## Electron in a magnetic field and a plane wave along it

### Premises and conventions

Units are $\hbar=c=1$ until the numerical illustration, and the metric is $(+,-,-,-)$. The electron has charge $-e$ with $e>0$ and mass $m$. A uniform magnetic field $B>0$ points along $+z$. A classical plane wave with wave vector $k=\omega(1,0,0,1)$ travels in the same direction. Its phase is
$$\varphi=k\cdot x=\omega(t-z).$$
The gauge has $A^0=A^3=0$ and the transverse potential
$$\mathbf A=\tfrac B2(-y,x)+\boldsymbol{\mathcal A}(\varphi).$$
With $\boldsymbol\pi=-i\nabla_\perp+e\mathbf A$, the Dirac equation reads
$$i\partial_t\psi=\left(-i\alpha_3\partial_z+K\right)\psi,\qquad K=\boldsymbol\alpha_\perp\cdot\boldsymbol\pi+\beta m .$$
Radiation reaction and quantisation of the wave are left out of the model.

### Reduction to evolution in the phase

Let $\psi_\pm=\frac12(1\pm\alpha_3)\psi$. The matrices $\alpha_1,\alpha_2,\beta$ anticommute with $\alpha_3$, so $K$ turns each projection into the other:
$$i(\partial_t+\partial_z)\psi_+=K\psi_-,\qquad i(\partial_t-\partial_z)\psi_-=K\psi_+ .$$
In the variables $v=t+z$ and $\varphi$, one has $\partial_t+\partial_z=2\partial_v$ and $\partial_t-\partial_z=2\omega\partial_\varphi$. The potential does not depend on $v$. Hence $2i\partial_v$, which is the operator of $E-p_z$, is conserved. Take an eigenstate $\psi\propto e^{-ip_-v/2}$ with $p_->0$, and write $k\cdot p=\omega p_-$. The first equation becomes algebraic,
$$\psi_+=\frac{K}{p_-}\psi_-,$$
and the second becomes
$$i\partial_\varphi\psi_-=G\psi_-,\qquad G=\frac{K^2}{2k\cdot p}.$$
No derivative of $\boldsymbol{\mathcal A}$ appears, because $K$ was never moved past $\partial_\varphi$.

To evaluate $K^2$, use
$$[\pi_x,\pi_y]=-ie(\partial_xA_y-\partial_yA_x)=-ieB,\qquad \alpha_1\alpha_2=i\Sigma_3 .$$
The terms linear in $m$ cancel by anticommutation, and the mixed transverse terms give $i\Sigma_3[\pi_x,\pi_y]=eB\Sigma_3$. Therefore
$$K^2=m^2+\boldsymbol\pi^2+eB\Sigma_3 .$$
Since $\Sigma_3$ commutes with $\alpha_3$ and with $G$, its eigenvalue $s=\pm1$ on $\psi_-$ is conserved.

### The driven oscillator

Let $\boldsymbol\pi_0$ be $\boldsymbol\pi$ without the wave, and define
$$a=\frac{\pi_{0x}-i\pi_{0y}}{\sqrt{2eB}},\qquad a^\dagger=\frac{\pi_{0x}+i\pi_{0y}}{\sqrt{2eB}} .$$
The commutator above gives $[a,a^\dagger]=1$. Put the wave into the complex functions
$$C(\varphi)=e(\mathcal A_x+i\mathcal A_y),\qquad \eta(\varphi)=\frac{C^*}{\sqrt{2eB}} .$$
Then $\pi_x-i\pi_y=\sqrt{2eB}\,(a+\eta)$, and
$$G=\frac{m^2}{2k\cdot p}+b\left[(a^\dagger+\eta^*)(a+\eta)+\frac{1+s}{2}\right],\qquad b=\frac{eB}{k\cdot p}.$$
This is an oscillator of frequency $b$ in the phase $\varphi$, driven linearly by the wave.

Let $f_N(x,y)$ be a Landau function, $a^\dagger a f_N=Nf_N$, with any fixed distribution of guiding centres. Let $u_s$ be a constant spinor with $\alpha_3u_s=-u_s$ and $\Sigma_3u_s=su_s$. Try
$$\psi_-=e^{-ip_-v/2}\,e^{-iS(\varphi)}D(\alpha)f_Nu_s,\qquad D(\alpha)=e^{\alpha a^\dagger-\alpha^*a},$$
where $\alpha(\varphi)$ is a complex number. Writing $D=e^{\alpha a^\dagger}e^{-\alpha^*a}e^{-|\alpha|^2/2}$ and using $D^\dagger aD=a+\alpha$, one finds
$$D^\dagger\frac{dD}{d\varphi}=\alpha'a^\dagger-\alpha'^*a+i\,\mathrm{Im}(\alpha^*\alpha').$$
Multiply the evolution equation from the left by $D^\dagger$. The terms in $a^\dagger$ cancel if
$$i\alpha'=b(\alpha+\eta),$$
and the terms in $a$ then cancel by complex conjugation. The remaining numbers fix the phase:
$$S'=\frac{m^2}{2k\cdot p}+bn+b|\alpha+\eta|^2+\mathrm{Im}(\alpha^*\alpha'),\qquad n=N+\frac{1+s}{2}.$$
The equation for $\alpha$ gives $\mathrm{Im}(\alpha^*\alpha')=-b\,\mathrm{Re}[\alpha^*(\alpha+\eta)]$, so the last two terms combine to $b\,\mathrm{Re}[\eta^*(\alpha+\eta)]$.

Both conditions become transparent in terms of
$$\Pi=\sqrt{2eB}\,(\alpha+\eta)^*,$$
which is the mean of $\pi_x+i\pi_y$ in the displaced state. They read
$$\Pi'=ib\,\Pi+C',\qquad S'=\frac{m^2+2neB+\mathrm{Re}(C^*\Pi)}{2k\cdot p}. \tag{1}$$
Together with $\psi_+=K\psi_-/p_-$, this solves the Dirac equation for any differentiable wave profile $C(\varphi)$. The level $n=0$ requires $N=0$, $s=-1$. Each level $n\ge1$ arises from two choices, $(N,s)=(n,-1)$ and $(n-1,+1)$.

### Circular polarisation

Take
$$e\boldsymbol{\mathcal A}=ma_0(\cos\varphi,\ \sigma\sin\varphi),\qquad C=ma_0e^{i\sigma\varphi},\qquad \sigma=\pm1 .$$
For $\sigma=+1$ the potential at fixed $z$ rotates in the same sense as the electron's gyration, since the homogeneous solution of (1) is $e^{ib\varphi}$. Insert $\Pi=\Pi_0e^{i\sigma\varphi}$ into (1):
$$i\sigma\Pi_0=ib\Pi_0+i\sigma ma_0\quad\Longrightarrow\quad \Pi_0=\frac{ma_0}{1-\sigma b},\qquad \sigma b\ne1 .$$
Here $\sigma^2=1$ was used. Now $C^*\Pi$ is constant, and $S=\varepsilon\varphi$ with
$$\varepsilon=\frac{1}{2k\cdot p}\left[m^2+2neB+\frac{m^2a_0^2}{1-\sigma b}\right].$$

The displacement can be written explicitly. From $\alpha=\Pi^*/\sqrt{2eB}-\eta$,
$$\alpha=\frac{ma_0}{\sqrt{2eB}}\,\frac{\sigma b}{1-\sigma b}\,e^{-i\sigma\varphi}.$$
Expressing $a$ and $a^\dagger$ through $\boldsymbol\pi_0$ gives $D=e^{i\mathbf d\cdot\boldsymbol\pi_0}$ with
$$\mathbf d(\varphi)=\frac{ma_0}{k\cdot p\,(1-\sigma b)}(-\sin\varphi,\ \sigma\cos\varphi).$$
In the symmetric gauge, $\mathbf d\cdot\mathbf A_B=\frac B2(xd_y-yd_x)$ is unchanged by a shift along $\mathbf d$. The exponential therefore factors into a gauge phase and a translation:
$$\psi=e^{-iq\cdot x}\left(1+\frac{K}{p_-}\right)e^{ieB(xd_y-yd_x)/2}f_N(\mathbf x_\perp+\mathbf d)\,u_s .$$
This is the Redmond solution, up to normalisation. Everything to the right of $e^{-iq\cdot x}$ is periodic in $\varphi$.

### The quasi-momentum shell

The exponent $\frac12p_-(t+z)+\varepsilon\omega(t-z)$ equals $q^0t-q^3z$. Hence $q^1=q^2=0$ and
$$q^0-q^3=p_-,\qquad q^0+q^3=2\omega\varepsilon .$$
Their product is the shell
$$\boxed{\,q^2=m^2+2neB+\frac{m^2a_0^2}{1-\sigma eB/(k\cdot p)}\,}$$
A periodic factor $e^{i\ell\varphi}$ with integer $\ell$ could be moved into the exponential, which would change $q$ by a multiple of $k$. The convention here fixes $q$ by keeping the displaced Landau function in the form above, so that the shell reduces to $m^2+2neB$ at $a_0=0$.

The shell differs from the mean kinetic expression. In the norm of $\psi_-$, which $G$ conserves,
$$\langle K^2\rangle=m^2+2neB+|\Pi|^2=m^2+2neB+\frac{m^2a_0^2}{(1-\sigma b)^2}. \tag{2}$$
The wave term in $q^2$ carries one resonance denominator, whereas the term in $\langle K^2\rangle$ carries two. For $\sigma=+1$ and $b>1$ the former is negative and the latter positive.

### Resonance and its persistence

For $\sigma=+1$ and $k\cdot p=eB$, the ansatz $\Pi_0e^{i\varphi}$ would require $0=ima_0$, so the steady displaced state does not exist. Equation (1) still applies. With $\Pi(0)=0$ its solution is
$$\Pi(\varphi)=e^{i\varphi}\int_0^\varphi e^{-i\varphi'}C'(\varphi')\,d\varphi'=ima_0\varphi\,e^{i\varphi}.$$
The operator of $E+p_z$ acts on $\psi_-$ as $2i\omega\partial_\varphi=K^2/p_-$, and the first equality in (2) holds for any $\Pi$. Therefore
$$\langle E+p_z\rangle=\frac{m^2+2neB+m^2a_0^2\varphi^2}{p_-},\qquad E-p_z=p_- .$$
The energy grows, but the resonance condition contains $E-p_z$ alone, and that quantity is conserved. An electron that starts in resonance stays in resonance. This is autoresonance.

### Illustration: CO₂ laser light in a solenoid

Let the wavelength be 10600 nm and the field 10 T. The wave amplitude is assumed to be $a_0=$ 0.02. Both fields are modelled as uniform across and along the electron's path.

With $\hbar$ and $c$ restored, set $\kappa=(E-cp_z)/(mc^2)$. Then
$$b=\frac{eB}{m\omega\kappa},\qquad \frac{q^2}{m^2c^2}=1+\frac{2n\hbar eB}{m^2c^2}+\frac{a_0^2}{1-\sigma b}.$$

**Off resonance.** Choose the value of $\kappa$ that belongs to motion along $+z$ with Lorentz factor $\gamma=$ 40 in the absence of the wave. Then $\kappa=\gamma-\sqrt{\gamma^2-1}=$ 0.0125 and $b=$ 0.792. The wave term in $q^2/(m^2c^2)$ is 0.00192 for $\sigma=+1$ and 2.23 × 10⁻⁴ for $\sigma=-1$. One Landau step contributes 4.53 × 10⁻⁹, which is smaller than either.

**On resonance.** The condition $b=1$ gives $\kappa=eB/(m\omega)=$ 0.00990. For initial motion along $+z$ this means
$$\gamma_i=\frac12\left(\kappa+\frac1\kappa\right)=\text{50.5} .$$
Now follow the classical orbit with $\Pi(0)=0$ and $\sigma=+1$. Its transverse Lorentz force is $d\Pi/dt=ieB\Pi/E+C'\,d\varphi/dt$ in units $c=1$. Division by $d\varphi/dt=k\cdot p/E$ reproduces (1), so the resonant solution for $\Pi$ applies. The mass shell $(E-p_z)(E+p_z)=m^2+|\Pi|^2$ then gives
$$\gamma(\varphi)=\frac12\left(\kappa+\frac{1+a_0^2\varphi^2}{\kappa}\right).$$
After 10 wave periods as counted by the electron, $\varphi=2\pi\times$ 10 and $\gamma=$ 130.

The path length along the axis follows from $dz/d\varphi=p_z/(k\cdot p)$:
$$z=\frac{c}{2\omega}\left[\frac{1}{\kappa^2}\left(\varphi+\frac{a_0^2\varphi^3}{3}\right)-\varphi\right]=\text{0.826}\ \text{m}.$$
Over this distance the model electron's energy rises by a factor of 2.58, while $\kappa$, and with it the resonance condition, stays fixed.

The resonant electron's Lorentz factor climbs ever more steeply with the phase, while that of the off-resonant electron with $b=$ 0.792 only oscillates slightly above its initial value of 40. Both curves show $\gamma$ against the number of wave periods counted by the electron, for $\sigma=+1$, $\Pi(0)=0$, a wavelength of 10600 nm, $B=$ 10 T and $a_0=$ 0.02. Off resonance, (1) gives $|\Pi|=2ma_0|\sin[(1-b)\varphi/2]|/|1-b|$, which stays bounded and returns periodically to zero.

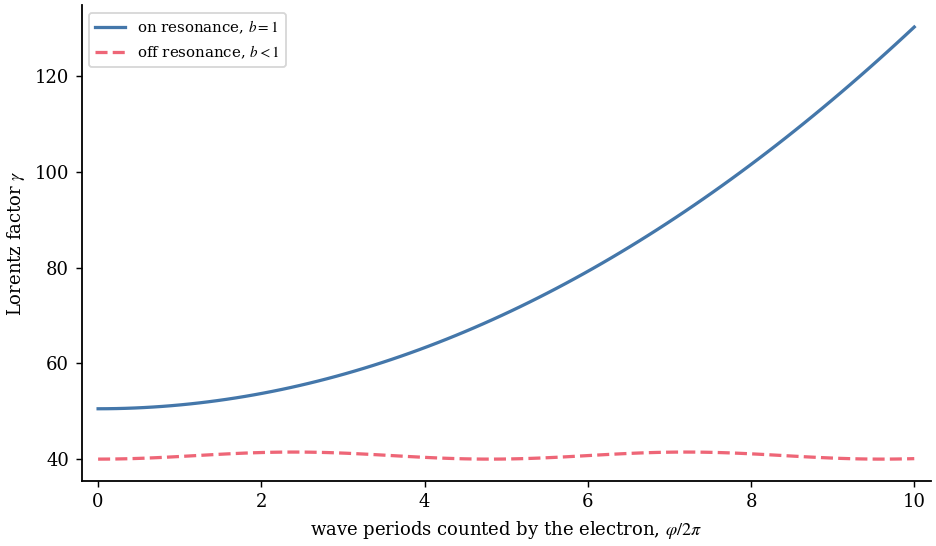

